# Testing for a substrate boundary with four temperature readings

We calculated the heating of a silicon hot spot (hemisphere of radius 10 µm, 50 mW) by Fourier conduction with constant properties, for a deep substrate and for a 500 µm die whose bottom stays cold. In the deep substrate, the late missing part of the temperature rise $\theta$ falls as $t^{-1/2}$ and so halves when the time $t$ quadruples. The combination $E(t_2)=2\theta(t_2)-\theta(t_2/4)$ therefore cancels it and estimates the steady rise. With readings at 0.1 and 0.4 ms, the circle and the cross in Fig. 1b coincide: this pair cannot reveal the bottom, but it provides a reference for a later pair.

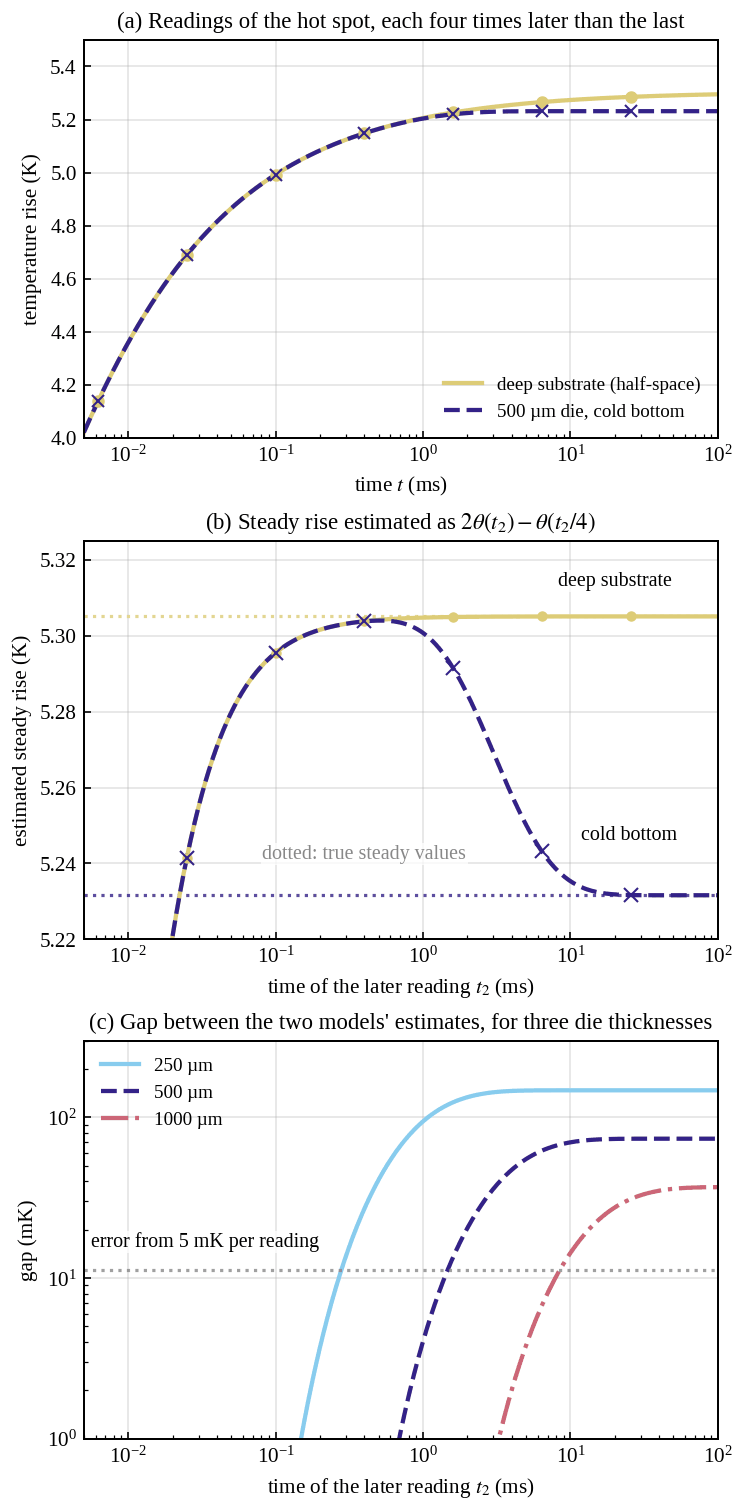

**Figure 1. Calculated response of the hot spot.** (a) Temperature rise for a deep substrate (yellow, circles) and a 500 µm die with a cold bottom (dark blue, crosses). (b) Steady rise estimated from readings at $t_2/4$ and $t_2$; dotted lines mark the true steady values. (c) Deep-substrate estimate minus cold-bottom estimate, for three die thicknesses. The dotted line is the standard error of one estimate, $\sqrt{2^2+1^2}\times5\approx11$ mK, for independent errors of 5 mK per reading.

We propose adding readings at 6.4 and 25.6 ms and testing the change $E(25.6\ \text{ms})-E(0.4\ \text{ms})$. A deep substrate predicts almost no change. The cold-bottom prediction is the vertical distance between the corresponding crosses in Fig. 1b. With four independent readings, the standard error of the change is $\sqrt{2}\times11.2\approx16$ mK, so the predicted drop exceeds it more than fourfold. The heating power must stay constant to well within 1% between the pairs, because the drop itself is only about 1.4% of the rise.

Comparing the two pairs is safer than comparing one late estimate with a calculated steady rise. Under a rough law for silicon's falling conductivity on heating, the steady rise increases by about 62 mK, which would hide most of the cold bottom's effect. That increase enters both estimates nearly equally and largely cancels in their difference.

Thickness sets the cost of the test. From 500 to 1000 µm, the plateau in Fig. 1c halves, while the time needed to reach a given fraction of it quadruples. Matching the significance of the 500 µm test thus requires a last reading near 100 ms and about four averaged records. A real die attachment is not perfectly isothermal, so the change may differ in size and even in sign. A resolved change either way would count against the deep substrate; a null result would exclude only boundaries whose predicted change is well above the error.